\section{Combination rules for unlike $C_6$ and the Cauchy--Schwarz bound}

\subsection{Premises}

Two neutral atoms $A$ and $B$ have their nuclei fixed at a distance $R$, with $B$ on the positive $z$ axis of $A$. We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that an excitation energy and its angular frequency are the same number. Energies are in units of $E_h$, polarizabilities in $a_0^3$ and dispersion coefficients in $E_h a_0^6$. The derivation rests on four premises.
\begin{enumerate}
\item Each atom has a nonrelativistic, spin-independent Hamiltonian and is in its ground state $|0\rangle$. This state has zero orbital angular momentum and is nondegenerate apart from spin, on which none of the operators below acts. A finite gap separates it from the excited states.
\item Each electron is assigned to one of the atoms: overlap and exchange between the atoms are omitted.
\item The charges interact through the instantaneous Coulomb law: retardation is omitted.
\item The interaction is expanded in powers of $1/R$, and its leading term is treated in second-order perturbation theory.
\end{enumerate}
The dispersion coefficient is defined by writing the resulting energy as
\begin{equation}
E^{(2)}=-\frac{C_6^{AB}}{R^6},
\label{eq:def}
\end{equation}
so that a positive coefficient means attraction. The like coefficients $C_6^{AA}$ and $C_6^{BB}$ belong to a pair of atoms $A$ and to a pair of atoms $B$. A combination rule is a formula that estimates the unlike coefficient $C_6^{AB}$ from the like coefficients and from properties of the separate atoms.

\subsection{The coefficient as a sum over two spectra}

Let $\mathbf s$ be the position of a charge in $A$ and $\mathbf t$ that of a charge in $B$, each measured from its own nucleus. In the Taylor expansion of $1/|\mathbf R+\mathbf t-\mathbf s|$, the terms that lack $\mathbf s$ or lack $\mathbf t$ cancel in the sum over charges, because each atom is neutral. The lowest remaining term is $(s_xt_x+s_yt_y-2s_zt_z)/R^3$. Multiplying it by the two charges and summing gives the dipole--dipole operator
\begin{equation}
V=\frac{1}{R^3}\sum_{i=x,y,z}\tau_i\,d_{Ai}\,d_{Bi},
\qquad (\tau_x,\tau_y,\tau_z)=(1,1,-2),
\label{eq:V}
\end{equation}
where $\mathbf d_A$ and $\mathbf d_B$ are the dipole operators of the atoms.

The expectation value of a vector vanishes in a rotationally invariant state. The first-order energy is therefore zero, and so is every matrix element of $V$ from the ground state of the pair to a state in which one atom remains unexcited. Label the excited levels of $A$ by $m$, with excitation energies $\omega_{Am}>0$ and projectors $P_{Am}$, and those of $B$ by $n$. A sum over levels includes the integral over the continuum. The second-order energy is
\begin{equation}
E^{(2)}=-\frac{1}{R^6}\sum_{m,n}\sum_{i,j}\tau_i\tau_j\,
\frac{\langle0|d_{Ai}P_{Am}d_{Aj}|0\rangle\,\langle0|d_{Bi}P_{Bn}d_{Bj}|0\rangle}
{\omega_{Am}+\omega_{Bn}}.
\label{eq:E2}
\end{equation}
Each projector commutes with rotations of its atom, and the ground state is invariant under them. Each factor in the numerator is thus an isotropic tensor of second rank, that is, a multiple of $\delta_{ij}$:
\begin{equation}
\langle0|d_{Ai}P_{Am}d_{Aj}|0\rangle=\delta_{ij}\,\frac{f_{Am}}{2\omega_{Am}}.
\label{eq:f}
\end{equation}
This equation defines the oscillator strength $f_{Am}$ of the level. For $i=j$ its left side is the squared norm of $P_{Am}d_{Ai}|0\rangle$, so $f_{Am}\ge0$; levels of zero strength are dropped from here on. Insert Eq.~\eqref{eq:f} and its counterpart for $B$ into Eq.~\eqref{eq:E2}. The Cartesian sum gives $\sum_i\tau_i^2=6$, the two denominators give a factor $1/4$, and comparison with Eq.~\eqref{eq:def} yields
\begin{equation}
C_6^{AB}=\frac32\sum_{m,n}
\frac{f_{Am}f_{Bn}}{\omega_{Am}\,\omega_{Bn}\,(\omega_{Am}+\omega_{Bn})}.
\label{eq:sum}
\end{equation}
Every term is positive, and hence $C_6^{AB}>0$.

We call the set of pairs $(\omega_{Am},f_{Am})$ the spectrum of $A$. By the Thomas--Reiche--Kuhn sum rule the total strength $F_A=\sum_m f_{Am}$ equals the number of electrons. The arguments below use three properties of a spectrum: its strengths are positive, their sum is finite, and its frequencies are bounded away from zero. They therefore apply also to any model spectrum with these properties.

\subsection{The coefficient as a scalar product}

The dipole polarizability at frequency $\omega$ is given by the linear-response formula $\alpha_A(\omega)=\sum_m f_{Am}/(\omega_{Am}^2-\omega^2)$. At an imaginary frequency $\omega=iu$, with $u$ real, it becomes
\begin{equation}
\alpha_A(iu)=\sum_m\frac{f_{Am}}{\omega_{Am}^2+u^2},
\qquad
\alpha_A\equiv\alpha_A(0)=\sum_m\frac{f_{Am}}{\omega_{Am}^2}.
\label{eq:alpha}
\end{equation}
The symbol $\alpha_A$ without an argument denotes the static polarizability, which is finite by the properties just listed. Each term is bounded by its value at $u=0$, so the sum converges uniformly and $\alpha_A(iu)$ is a continuous, positive function. It is bounded by both $\alpha_A$ and $F_A/u^2$, and is therefore square integrable on $0\le u<\infty$.

The denominator $\omega_{Am}+\omega_{Bn}$ in Eq.~\eqref{eq:sum} couples the two spectra, and an integral separates them. For positive $a\ne b$, partial fractions give
\begin{align}
\int_0^\infty\frac{du}{(a^2+u^2)(b^2+u^2)}
&=\frac{1}{b^2-a^2}\int_0^\infty\left(\frac{1}{a^2+u^2}-\frac{1}{b^2+u^2}\right)du
\nonumber\\
&=\frac{1}{b^2-a^2}\left(\frac{\pi}{2a}-\frac{\pi}{2b}\right)
=\frac{\pi}{2ab(a+b)},
\label{eq:identity}
\end{align}
and the result extends to $a=b$ by continuity. Put $a=\omega_{Am}$ and $b=\omega_{Bn}$, and use Eq.~\eqref{eq:identity} to replace the frequency factor of each term in Eq.~\eqref{eq:sum} by $2/\pi$ times the integral. All integrands are positive, so Tonelli's theorem allows the sums to be taken under the integral sign, where they factor into two polarizabilities:
\begin{equation}
C_6^{AB}=\frac{3}{\pi}\int_0^\infty\alpha_A(iu)\,\alpha_B(iu)\,du.
\label{eq:CP}
\end{equation}
This is the Casimir--Polder formula. Its right side is a scalar product of two real, square-integrable functions, one for each atom. The like coefficients $C_6^{AA}$ and $C_6^{BB}$ are the squared norms of these functions.

\subsection{The Cauchy--Schwarz bound}

For real $\lambda$, consider the integral of a square,
\begin{equation}
Q(\lambda)=\frac3\pi\int_0^\infty\bigl[\alpha_A(iu)-\lambda\,\alpha_B(iu)\bigr]^2du
=C_6^{AA}-2\lambda C_6^{AB}+\lambda^2C_6^{BB}.
\label{eq:Q}
\end{equation}
The second form follows by expanding the square and applying Eq.~\eqref{eq:CP} to each term; the first shows that $Q(\lambda)\ge0$. Denote the geometric mean of the like coefficients by
\begin{equation}
G=\sqrt{C_6^{AA}C_6^{BB}},
\label{eq:G}
\end{equation}
and choose $\lambda=(C_6^{AA}/C_6^{BB})^{1/2}$. The first and last terms of the second form are then equal, and $Q=2C_6^{AA}(1-C_6^{AB}/G)$. Division by $2C_6^{AA}$ gives
\begin{equation}
1-\frac{C_6^{AB}}{G}=\frac{3}{2\pi}\int_0^\infty
\left[\frac{\alpha_A(iu)}{\sqrt{C_6^{AA}}}-\frac{\alpha_B(iu)}{\sqrt{C_6^{BB}}}\right]^2du.
\label{eq:deficit}
\end{equation}
The right side cannot be negative, and therefore
\begin{equation}
\boxed{\;C_6^{AB}\le\sqrt{C_6^{AA}\,C_6^{BB}}\;}
\label{eq:bound}
\end{equation}
for every pair that satisfies the four premises. This is the Cauchy--Schwarz inequality for the scalar product \eqref{eq:CP}.

The integrand in Eq.~\eqref{eq:deficit} is continuous, so the integral vanishes if and only if $\alpha_A(iu)=\lambda\,\alpha_B(iu)$ for all $u$. As a function of $u^2$, the polarizability \eqref{eq:alpha} is the Stieltjes transform of the distribution of oscillator strength over squared frequency. By the uniqueness theorem for that transform, proportional polarizabilities have proportional distributions. Equality in Eq.~\eqref{eq:bound} thus holds if and only if the spectra are proportional: they contain the same frequencies, with strengths in one fixed ratio. For any other pair the geometric mean overestimates the attraction.

Multiplying all strengths of $A$ by a positive constant multiplies $\alpha_A(iu)$ and $\sqrt{C_6^{AA}}$ by that constant and leaves Eq.~\eqref{eq:deficit} unchanged. The relative error of the geometric mean is therefore set by the way the two polarizabilities fall off with $u$, and is independent of their overall magnitudes.

Equation~\eqref{eq:Q} also fixes the sign of an exchange of partners. Replace one isolated $AA$ pair and one isolated $BB$ pair by two isolated $AB$ pairs, all at the same distance $R$. By Eq.~\eqref{eq:def} the dispersion energy changes by $\Delta E$, where
\begin{equation}
R^6\Delta E=Q(1)=\left(\sqrt{C_6^{AA}}-\sqrt{C_6^{BB}}\right)^2+2\left(G-C_6^{AB}\right)\ge0.
\label{eq:exchange}
\end{equation}
Both contributions are nonnegative. Setting $C_6^{AB}=G$ keeps the first and discards the second, so the geometric mean gives a lower bound on the energy needed to form the unlike pairs.

\subsection{The one-frequency model}

We now add a fifth premise: the spectrum of each atom consists of a single frequency, $w_A$ or $w_B$. Its strength is chosen to give the static polarizability, $f_A=\alpha_Aw_A^2$, and is not required to equal the number of electrons. Equation~\eqref{eq:alpha} becomes
\begin{equation}
\alpha_A(iu)=\frac{\alpha_A}{1+u^2/w_A^2},
\label{eq:one}
\end{equation}
and likewise for $B$. The sum \eqref{eq:sum} has a single term, which is London's formula,
\begin{equation}
C_6^{AB}=\frac32\,\alpha_A\alpha_B\,\frac{w_Aw_B}{w_A+w_B}.
\label{eq:London}
\end{equation}
For like atoms it reduces to $C_6^{AA}=\frac34\alpha_A^2w_A$ and $C_6^{BB}=\frac34\alpha_B^2w_B$. The two frequencies can thus be expressed through the like coefficients and the static polarizabilities:
\begin{equation}
w_A=\frac{4C_6^{AA}}{3\alpha_A^2},
\qquad
w_B=\frac{4C_6^{BB}}{3\alpha_B^2}.
\label{eq:w}
\end{equation}
To eliminate them, take the reciprocal of Eq.~\eqref{eq:London}, multiply by $\alpha_A\alpha_B$ and insert Eq.~\eqref{eq:w}:
\begin{equation}
\frac{\alpha_A\alpha_B}{C_6^{AB}}
=\frac23\left(\frac1{w_A}+\frac1{w_B}\right)
=\frac12\left(\frac{\alpha_A^2}{C_6^{AA}}+\frac{\alpha_B^2}{C_6^{BB}}\right).
\label{eq:reciprocal}
\end{equation}
The reduced coefficient $C_6^{AB}/(\alpha_A\alpha_B)$ is the harmonic mean of the reduced like coefficients. Bringing the last expression to a common denominator and solving for $C_6^{AB}$ gives the combination rule
\begin{equation}
\boxed{\;C_6^{AB}=
\frac{2\,\alpha_A\alpha_B\,C_6^{AA}C_6^{BB}}
{\alpha_A^2\,C_6^{BB}+\alpha_B^2\,C_6^{AA}}\;}
\label{eq:rule}
\end{equation}
of the one-frequency model. It is symmetric in $A$ and $B$ and returns $C_6^{AA}$ when the atoms are identical.

In the same model the geometric mean is $G=\frac34\alpha_A\alpha_B\sqrt{w_Aw_B}$. When this is divided by Eq.~\eqref{eq:London}, the polarizabilities cancel:
\begin{equation}
\boxed{\;\frac{G}{C_6^{AB}}=\frac{w_A+w_B}{2\sqrt{w_Aw_B}}\;}
\label{eq:ratio}
\end{equation}
The geometric mean of the coefficients is too high by the ratio of the arithmetic to the geometric mean of the frequencies. With $x=\ln(w_A/w_B)$, this factor can be written as
\begin{equation}
\frac{w_A+w_B}{2\sqrt{w_Aw_B}}
=1+\frac{\left(\sqrt{w_A}-\sqrt{w_B}\right)^2}{2\sqrt{w_Aw_B}}
=\cosh\frac{x}{2}.
\label{eq:cosh}
\end{equation}
It equals one at $w_A=w_B$, where the two spectra are proportional, and increases with $|x|$, in agreement with the bound \eqref{eq:bound} and its condition of equality. The expansion $\cosh(x/2)=1+x^2/8+O(x^4)$ shows that the error is of second order in a small mismatch of the frequencies. A frequency ratio of 4 gives the factor $5/4$, and a ratio of 9 gives $5/3$.

For $w_A/w_B\to\infty$ the factor grows without limit, as $\frac12\sqrt{w_A/w_B}$. Indeed, if $w_A$ increases at fixed $\alpha_A$, $\alpha_B$ and $w_B$, then $\alpha_A(iu)$ tends to its static value in the integral \eqref{eq:CP}, which is cut off by the decay of $\alpha_B(iu)$. The unlike coefficient saturates at $\frac32\alpha_A\alpha_Bw_B$. The like coefficient $C_6^{AA}$ has no such cutoff and grows in proportion to $w_A$, so $G$ grows as $\sqrt{w_A}$.

\subsection{The rule applied to general spectra}

We now drop the fifth premise and take Eq.~\eqref{eq:w} as the definition of $w_A$ and $w_B$ for arbitrary spectra. Introduce the share of each level in the static polarizability, and the harmonic mean of two frequencies:
\begin{equation}
p_{Am}=\frac{f_{Am}}{\alpha_A\,\omega_{Am}^2},
\qquad
h(a,b)=\frac{2ab}{a+b}.
\label{eq:weights}
\end{equation}
The weights $p_{Am}$ are positive and sum to one by Eq.~\eqref{eq:alpha}. Substituting $f_{Am}=\alpha_Ap_{Am}\omega_{Am}^2$ and its counterpart for $B$ in Eq.~\eqref{eq:sum} gives
\begin{equation}
C_6^{AB}=\frac34\,\alpha_A\alpha_B\sum_{m,n}p_{Am}\,p_{Bn}\,h(\omega_{Am},\omega_{Bn}).
\label{eq:harm}
\end{equation}
Setting $B=A$ and comparing with Eq.~\eqref{eq:w} shows that
\begin{equation}
w_A=\sum_{m,m'}p_{Am}\,p_{Am'}\,h(\omega_{Am},\omega_{Am'}),
\label{eq:mean}
\end{equation}
so $w_A$ is a mean frequency of the spectrum of $A$.

Write $\tilde C_6^{AB}$ for the right side of Eq.~\eqref{eq:rule}, to distinguish the estimate from the coefficient \eqref{eq:harm}. The algebra that led from Eq.~\eqref{eq:London} to Eqs.~\eqref{eq:rule} and \eqref{eq:ratio} used nothing but Eq.~\eqref{eq:w}. For arbitrary spectra, therefore,
\begin{equation}
\tilde C_6^{AB}=\frac34\,\alpha_A\alpha_B\,h(w_A,w_B),
\qquad
\frac{G}{\tilde C_6^{AB}}=\frac{w_A+w_B}{2\sqrt{w_Aw_B}}\ge1.
\label{eq:tilde}
\end{equation}
The rule replaces the average of harmonic means in Eq.~\eqref{eq:harm} by the harmonic mean of two averages, and its result respects the Cauchy--Schwarz bound. Proportional spectra have the same weights and frequencies, so that $w_A=w_B$ and $\tilde C_6^{AB}=G=C_6^{AB}$.

The estimate is itself neither an upper nor a lower bound. To prove this, let $A$ have at least two distinct frequencies, and let $B$ have a single, adjustable frequency $w_B$. First choose $w_B=w_A$. Then $\tilde C_6^{AB}=G$ by Eq.~\eqref{eq:tilde}, while $C_6^{AB}<G$ because the spectra are not proportional. The rule is too high.

Next let $w_B\to\infty$. The function $h(a,w_B)$ increases monotonically to $2a$, so the limit may be taken inside the sum \eqref{eq:harm}, and
\begin{equation}
\frac{C_6^{AB}}{\tilde C_6^{AB}}\longrightarrow\frac{\bar\omega_A}{w_A},
\qquad
\bar\omega_A=\sum_m p_{Am}\,\omega_{Am}.
\label{eq:limit}
\end{equation}
Now $h(a,b)\le(a+b)/2$, with strict inequality for $a\ne b$. Inserting this in Eq.~\eqref{eq:mean} gives $w_A<\bar\omega_A$, so the limit exceeds one, and the rule is too low for sufficiently large $w_B$. In both cases, replacing $A$ by a one-frequency atom with the same $\alpha_A$ and $w_A$ changes the unlike coefficient to $\tilde C_6^{AB}$ while preserving $\alpha_A$, $\alpha_B$, $C_6^{AA}$ and $C_6^{BB}$. These four quantities therefore do not determine $C_6^{AB}$ for general spectra.

\subsection{Numerical illustration: a model of H--Cs}

Let $A$ be hydrogen, with Hamiltonian $\hat H=-\frac12\nabla^2-1/r$, ground state $\psi_0=e^{-r}/\sqrt\pi$ and energy $E_0=-\frac12$. We model its spectrum by restricting the excited states to the space spanned by $\phi_1=z\psi_0$, $\phi_2=rz\psi_0$ and their partners with $x$ or $y$ in place of $z$. These functions are orthogonal to $\psi_0$ by parity, and the three Cartesian directions do not mix. For real functions $g_1$ and $g_2$, integration by parts gives
\begin{equation}
\langle g_1\psi_0|\hat H-E_0|g_2\psi_0\rangle
=\tfrac12\langle\nabla g_1\cdot\nabla g_2\rangle,
\label{eq:parts}
\end{equation}
where the brackets on the right denote the average over $\psi_0^2$. The products needed are $|\nabla z|^2=1$, $\nabla z\cdot\nabla(rz)=r(1+\cos^2\theta)$ and $|\nabla(rz)|^2=r^2(1+3\cos^2\theta)$, with $\theta$ the polar angle. With $\langle r^k\rangle=(k+2)!/2^{k+1}$ and $\langle\cos^2\theta\rangle=1/3$, the overlap matrix $S$ and the matrix $K$ of $\hat H-E_0$ in the basis $\phi_1,\phi_2$ are
\begin{equation}
S=\begin{pmatrix}1&5/2\\5/2&15/2\end{pmatrix},
\qquad
K=\begin{pmatrix}1/2&1\\1&3\end{pmatrix}.
\label{eq:matrices}
\end{equation}
The secular equation $\det(K-\omega S)=\frac14(5\omega-2)(\omega-1)=0$ has the roots $2/5$ and $1$. The normalized eigenfunctions are $\sqrt{2/15}\,\phi_2$ and $\sqrt{2/3}\,(3\phi_1-\phi_2)$, and their squared overlaps with $z\psi_0$ are $5/6$ and $1/6$. Equation~\eqref{eq:f} then gives the model spectrum
\begin{equation}
(\omega_{A1},f_{A1})=\left(\tfrac25,\tfrac23\right),
\qquad
(\omega_{A2},f_{A2})=\left(1,\tfrac13\right).
\label{eq:Hspectrum}
\end{equation}
Its strengths sum to one. Equations~\eqref{eq:alpha}, \eqref{eq:sum} and \eqref{eq:w} yield $\alpha_A=9/2$, $C_6^{AA}=6.482$ and $w_A=0.4268$.

In place of caesium we take a model atom $B$ with assumed, round parameters. In version I it has one oscillator, representing a valence electron, with the assumed strength $f_v=1$ and the assumed frequency $\omega_v=0.05$. Version II adds a core oscillator with the assumed strength $f_c=10$ and the assumed frequency $\omega_c=0.8$. The following results, in atomic units, belong to these model spectra and are not data on the real atoms.

\begin{center}
\begin{tabular}{llcc}
\hline
Quantity & Equation & Version I & Version II\\
\hline
$\alpha_B$ & \eqref{eq:alpha} & 400.0 & 415.6\\
$C_6^{BB}$ & \eqref{eq:sum} & 6000.0 & 7028.8\\
$w_B$ & \eqref{eq:w} & 0.0500 & 0.0543\\
$w_A/w_B$ & \eqref{eq:w} & 8.54 & 7.87\\
$C_6^{AB}$, full sum & \eqref{eq:sum} & 120.6 & 150.1\\
$\tilde C_6^{AB}$, combination rule & \eqref{eq:rule} & 120.8 & 135.0\\
$G$, geometric mean & \eqref{eq:G} & 197.2 & 213.5\\
$G/\tilde C_6^{AB}$ & \eqref{eq:tilde} & 1.632 & 1.581\\
$G/C_6^{AB}$ & \eqref{eq:G}, \eqref{eq:sum} & 1.635 & 1.422\\
\hline
\end{tabular}
\end{center}

In version I the mean frequencies differ by a factor of 8.54, and the geometric mean exceeds the full sum by 63.5\,\%. The one-frequency factor, 1.632, lies close to the actual ratio, 1.635, and the combination rule is too high by 0.17\,\%.

In version II the rule is too low by 10.1\,\%, and Eq.~\eqref{eq:harm} accounts for the change of sign. The core oscillator has the weight $p_c=0.0376$ in $\alpha_B$. Its harmonic mean with the hydrogen frequencies, averaged with the weights $p_{Am}$, is 0.560, against 0.0894 for the valence oscillator, so it supplies 19.7\,\% of $C_6^{AB}$. In the mean frequency $w_B$, by contrast, it is paired either with itself, with the weight $p_c^2$, or with the valence oscillator, for which $h(\omega_v,\omega_c)<2\omega_v$. Adding the core raises $w_B$ by 8.5\,\% and $\tilde C_6^{AB}$ by 11.7\,\%, whereas $C_6^{AB}$ rises by 24.5\,\%. The geometric mean is then too high by 42.2\,\%. In both versions it lies above the full sum, as the bound \eqref{eq:bound} requires, and the combination rule \eqref{eq:rule} is the closer estimate.

How do the errors of the two estimates depend on the mismatch between the spectra? The figure shows $G$ and $\tilde C_6^{AB}$, each divided by the full sum, as $\omega_v$ is varied with the hydrogen spectrum, $f_v=1$ and, in version II, $f_c=10$ and $\omega_c=0.8$ held fixed. The geometric mean never falls below the full sum and in version I nearly touches it at $\omega_v=w_A=0.4268$, whereas the combination rule stays close to the full sum throughout in version I and dips below it in version II when the valence frequency lies far below that of the core.

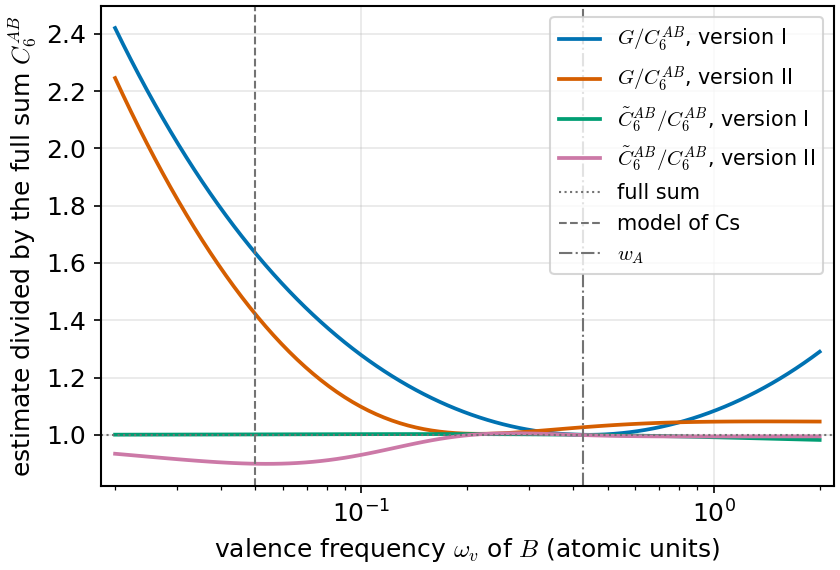

